# Bridging traction from the slope of the resistance curve

A debond runs through a patterned interconnect layer. Behind its tip, copper ligaments still join the two faces and pull them together. This guide shows that the pull can be read from two quantities recorded during growth: the resistance $J_R$ and the opening $d_e$ at the end of the bridged zone. Pause at each **Predict** and write your answer down before reading on.

## Conventions and the claim

The debond grows along $+x$, and $y$ is normal to its plane. The original notch root lies at $x=0$ and the current tip at $x=\ell$. Ligaments act on $0<x<\ell$, and for $x<0$ the faces are free of traction. All energies and forces are taken per unit width.

- $d(x)$ is the normal opening, with $d(\ell)=0$ and $d(0)=d_e$.
- $s(d)\ge 0$ is the closing force of the ligaments per unit area of interface, averaged over the pattern. It is a continuous function of the local opening, and each ligament opens monotonically.
- $\Gamma_0$ is the tip toughness, the energy per unit area consumed at the tip. It is constant during growth.
- $J_R$ is the applied $J$ at which the debond grows quasi-statically.

The claim has an integral form and a slope form:

$$J_R=\Gamma_0+\int_0^{d_e}s(d)\,\mathrm dd,\qquad s(d_e)=\frac{\mathrm dJ_R}{\mathrm dd_e}.$$

If ligaments break at an opening $d_c$, set $s=0$ for $d>d_c$. The claim then gives zero slope beyond $d_c$.

## Route 1: shrink a contour onto the bridged zone

### Step 1. Path independence

Let the material around the debond be elastic, with strain energy density $W(\varepsilon,y)$. It may be layered parallel to the interface, but it does not vary along $x$. For a counterclockwise contour from the lower face to the upper face, with outward normal $n$ and traction $t_i=\sigma_{ij}n_j$,

$$J=\int\left(W n_x-t_i\,\frac{\partial u_i}{\partial x}\right)\mathrm ds .$$

**Predict.** What is this integral around a closed loop that contains no singularity?

It is zero. Within a layer, the divergence theorem turns the loop integral into an area integral of

$$\frac{\partial W}{\partial x}-\frac{\partial}{\partial x_j}\left(\sigma_{ij}\frac{\partial u_i}{\partial x}\right).$$

Equilibrium without body forces gives $\partial\sigma_{ij}/\partial x_j=0$, so the second term reduces to $\sigma_{ij}\,\partial\varepsilon_{ij}/\partial x$. That equals $\partial W/\partial x$, because $W$ depends on $x$ through the strain alone. Where two bonded layers meet, $n_x=0$, and both the traction and $\partial u_i/\partial x$ are continuous, so the contributions from the two sides cancel.

Two contours with the same end points on the faces therefore give the same $J$.

### Step 2. Choose the inner contour

Let both contours start on the lower face at $x=0$ and end on the upper face at $x=0$. The outer one runs through the body far from the tip and gives the applied value $J_R$. The inner one follows the lower face to the tip, circles the tip closely, and returns along the upper face.

**Predict.** On the two faces, which term of $J$ survives, and with which sign?

There $n_x=0$, so the traction term remains. The ligaments put both faces under normal stress $\sigma_{yy}=s$.

- Lower face: the path runs along $+x$ and $n_y=-1$, so $t_y=-s$. The contribution is $+\int_0^\ell s\,(\partial u_y^-/\partial x)\,\mathrm dx$.
- Upper face: the path runs along $-x$ and $n_y=+1$, so $t_y=+s$. The contribution is $-\int_0^\ell s\,(\partial u_y^+/\partial x)\,\mathrm dx$.

With $d=u_y^+-u_y^-$, their sum is

$$-\int_0^\ell s(d)\,\frac{\mathrm dd}{\mathrm dx}\,\mathrm dx=-\int_{d_e}^{0}s(d)\,\mathrm dd=\int_0^{d_e}s(d)\,\mathrm dd .$$

The shape of the opening profile and the length $\ell$ have dropped out; the end values of $d$ remain.

### Step 3. Add the tip and differentiate

The small loop around the tip gives $J_\text{tip}$, the energy released at the tip per unit area of advance. During growth $J_\text{tip}=\Gamma_0$. Equating the two contours gives

$$J_R=\Gamma_0+\int_0^{d_e}s(d)\,\mathrm dd .$$

**Predict.** The zone lengthens as the tip moves. Does the derivative with respect to $d_e$ need a correction for that?

No. The right-hand side contains $\ell$ through $d_e$ alone, and $\Gamma_0$ is constant. The fundamental theorem of calculus gives $\mathrm dJ_R/\mathrm dd_e=s(d_e)$.

## Route 2: balance the energy of two bent arms

This route uses no contour. It takes a specimen with two identical arms, writes its energy, and lets the tip position be one of the unknowns.

### Step 1. Write the energy

Each arm is a linear elastic Euler–Bernoulli beam of bending stiffness $B$ per unit width. Equal and opposite moments $M$ per unit width open the arms at $x=-b$. Let $w(x)$ be the deflection of one arm, so that $d=2w$. At the tip the arms are built in: $w(\ell)=w'(\ell)=0$.

Define the work done against the ligaments per unit area,

$$S(d)=\int_0^d s(q)\,\mathrm dq .$$

Since $w$ falls towards the tip, each loaded end turns by $-w'(-b)$ in the sense of $M$. The total of elastic energy, ligament work, tip work and load potential is

$$\Pi=\int_{-b}^{\ell}B\,w''^2\,\mathrm dx+\int_0^\ell S(2w)\,\mathrm dx+\Gamma_0\ell+2M\,w'(-b).$$

The first term has no factor $\tfrac12$ because it counts two arms.

### Step 2. Vary the deflection and the tip position together

Replace $w$ by $w+\eta$ and $\ell$ by $\ell+\epsilon$, both changes being small. The new deflection must be built in at the new tip.

**Predict.** What do the two tip conditions demand of $\eta(\ell)$ and $\eta'(\ell)$?

To first order, $\eta(\ell)=-w'(\ell)\,\epsilon=0$ and $\eta'(\ell)=-\kappa\,\epsilon$, where $\kappa=w''(\ell)$ is the curvature at the tip.

Integrating the bending term by parts twice gives

$$\delta\Pi=\int 2\left(Bw''''+s\right)\eta\,\mathrm dx+2\left[M-Bw''(-b)\right]\eta'(-b)+2Bw'''(-b)\,\eta(-b)+\left(\Gamma_0+B\kappa^2-2B\kappa^2\right)\epsilon ,$$

where $s$ stands for $s(2w)$ on the bridged part and for zero on $x<0$. In the last bracket, $B\kappa^2$ comes from the added length of beam and $-2B\kappa^2$ from the boundary term at the tip.

Equilibrium makes the terms in $\eta$ vanish. Quasi-static growth, with the released energy equal to the energy consumed, makes the term in $\epsilon$ vanish. Hence

$$Bw''''+s=0,\qquad Bw''(-b)=M,\qquad w'''(-b)=0,\qquad B\kappa^2=\Gamma_0 .$$

On the free part $w''''=0$, so $w''=M/B$ and $w'''=0$ hold from the loaded end up to $x=0$. No concentrated force or moment acts at $x=0$, so these values carry over to the start of the bridged part.

### Step 3. Find a first integral

**Predict.** By what should you multiply $Bw''''+s(2w)=0$ to make it a total derivative?

Multiply by $w'$. Since $\mathrm dS(2w)/\mathrm dx=2s\,w'$,

$$\frac{\mathrm d}{\mathrm dx}\left[Bw'''w'-\tfrac12Bw''^2+\tfrac12S(2w)\right]=0 .$$

The bracket has the same value at both ends of the bridged zone. At the tip, $w=w'=0$, and it equals $-\tfrac12B\kappa^2=-\tfrac12\Gamma_0$. At $x=0$, $w'''=0$, and it equals $-\tfrac12M^2/B+\tfrac12S(d_e)$. Therefore

$$\frac{M^2}{B}=\Gamma_0+S(d_e).$$

### Step 4. Identify the left-hand side

Lengthen the free arms by $\mathrm d\ell$ at constant $M$, moving the bridged zone forward unchanged. Each loaded end turns by a further $M\,\mathrm d\ell/B$, so the moments do work $2M^2\,\mathrm d\ell/B$. The two arms store $M^2\,\mathrm d\ell/B$ of it. The remainder per unit area is the applied energy release rate,

$$J_R=\frac{M^2}{B}.$$

This completes the integral form, and differentiation with respect to $d_e$ gives $s(d_e)=\mathrm dJ_R/\mathrm dd_e$ again.

**Predict.** Does the contour definition of Route 1 give the same $J_R$ for this specimen?

It does. Take the outer contour along the free outer surfaces, through the unloaded joined part far ahead, and across the two free arms. The cuts across the arms contribute. There $n_x=-1$, and $-t_x\,\partial u_x/\partial x=\sigma_{xx}\varepsilon_{xx}=2W$. The integrand is $2W-W=W$, and its integral over both sections is $2\cdot M^2/(2B)=M^2/B$.

## A case you can solve by hand

Let $s$ be constant. The beam equation with $w'''(0)=0$ gives $Bw''=M-\tfrac12sx^2$ on the bridged part. Setting $w''(\ell)=\kappa=\sqrt{\Gamma_0/B}$ fixes the moment during growth, $M=B\kappa+\tfrac12s\ell^2$. Two more integrations from the tip give

$$d_e=\kappa\ell^2+\frac{s\ell^4}{4B},\qquad J_R=\frac{M^2}{B}=\Gamma_0+s\kappa\ell^2+\frac{s^2\ell^4}{4B}.$$

So $J_R=\Gamma_0+s\,d_e$, a straight line of slope $s$.

**Predict.** Suppose you plot $J_R$ against the tip advance $\ell$ instead. Is the slope still the traction?

No. The chain rule gives

$$\frac{\mathrm dJ_R}{\mathrm d\ell}=s(d_e)\,\frac{\mathrm dd_e}{\mathrm d\ell}=2s\kappa\ell+\frac{s^2\ell^3}{B}.$$

This slope has the units of a traction, but it differs from $s$ by the factor $\mathrm dd_e/\mathrm d\ell$, which depends on the arm stiffness $B$. At equal $\ell$, $\Gamma_0$ and $s$, stiffer arms give a flatter curve. Plotted against $d_e$, the curve is the same for every $B$.

## Read the traction from data

Consider a model specimen with arms of thickness $t=$ 0.5 mm and an assumed plane-strain modulus $E'=$ 150 GPa. Its bending stiffness is $B=E't^3/12=$ 1.56 N m per unit width. Copper ligaments occupy an area fraction $f=$ 0.2 of the interface. The moments and openings below are made-up readings taken during growth. The first is taken at the onset, where $d_e=0$.

| $d_e$ (nm) | $M$ (N m per m) | $J_R=M^2/B$ (J/m²) |
|---|---|---|
| 0 | 2.80 | 5.02 |
| 50 | 3.45 | 7.62 |
| 100 | 3.85 | 9.49 |
| 150 | 4.07 | 10.6 |
| 200 | 4.15 | 11.0 |

**Predict.** Which quantity does the first row give, and what does the difference between two rows give?

The first row gives the tip toughness, $\Gamma_0=$ 5.02 J/m². For two rows $i$ and $i+1$, the integral form gives

$$\frac{J_{i+1}-J_i}{d_{i+1}-d_i}=\frac{1}{d_{i+1}-d_i}\int_{d_i}^{d_{i+1}}s(d)\,\mathrm dd=\bar s .$$

The secant slope is thus the mean traction over the interval, whatever the shape of $s(d)$. Dividing by $f$ gives the mean force per original copper cross-section, $\bar\sigma=\bar s/f$.

| Interval of $d_e$ (nm) | $\bar s$ (MPa) | $\bar\sigma$ (MPa) |
|---|---|---|
| 0 to 50 | 52 | 260 |
| 50 to 100 | 37.4 | 187 |
| 100 to 150 | 22.3 | 112 |
| 150 to 200 | 8.42 | 42.1 |

The mean traction falls from each interval to the next, so these model ligaments soften as they open. At the last reading the ligaments supply 54.5 percent of the resistance. These tractions belong to the model, since they rest on the assumed modulus.

The resistance climbs less and less steeply as the end of the bridged zone opens: the secants between neighbouring readings flatten from a slope of 52 MPa to 8.42 MPa. Plotted is $J_R$ against $d_e$ for the model readings, with $t=$ 0.5 mm and $E'=$ 150 GPa held fixed. The height above the level $\Gamma_0$ is the ligaments' contribution $\int_0^{d_e}s\,\mathrm dd$.

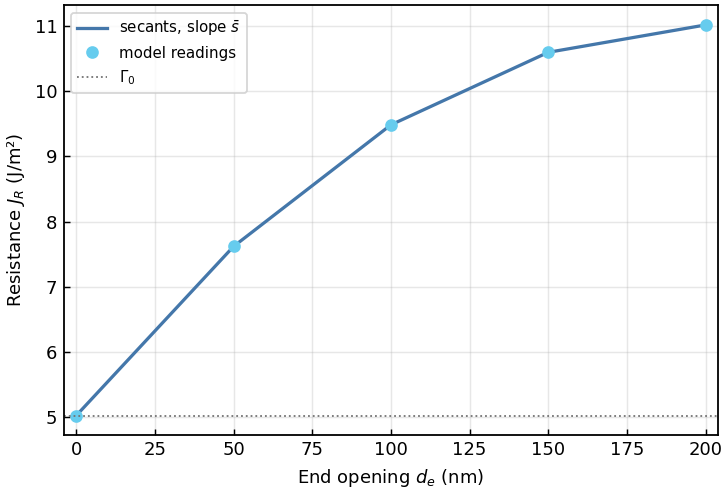

## Two questions to close the loop

**1. How can the traction be written directly in terms of the moment?** Differentiate $J_R=M^2/B$:

$$s(d_e)=\frac{2M}{B}\,\frac{\mathrm dM}{\mathrm dd_e}.$$

**2. The tip stops at a tougher spot while the load and all openings keep rising. What does the slope then measure?** The contour argument still gives $J=J_\text{tip}+S(d_e)$ for the applied $J$, but $J_\text{tip}$ is no longer constant. Hence

$$\frac{\mathrm dJ}{\mathrm dd_e}=s(d_e)+\frac{\mathrm dJ_\text{tip}}{\mathrm dd_e}.$$

While $J_\text{tip}$ rises, the slope exceeds the traction. This is why the slope form is stated for growth at constant $\Gamma_0$.

## What each route assumes

**Both routes** assume:

- small strains, quasi-static growth and no body forces;
- a normal bridging traction that is a continuous function of the local opening, with monotonic opening of each ligament;
- a pattern averaged into $s$ and $\Gamma_0$, so that the fields vary in $x$ and $y$ alone;
- a constant tip toughness during growth, and traction-free faces behind $x=0$.

**Route 1** further assumes that the surrounding material is elastic, possibly nonlinear, and uniform along $x$. It places no condition on the shape of the specimen, provided that $J_R$ is the value on the outer contour.

**Route 2** further assumes two identical, linear elastic Euler–Bernoulli arms, built in at the tip and loaded by pure moments. It obtains the tip condition $B\kappa^2=\Gamma_0$ from the energy balance, without using path independence or the stress field at the tip.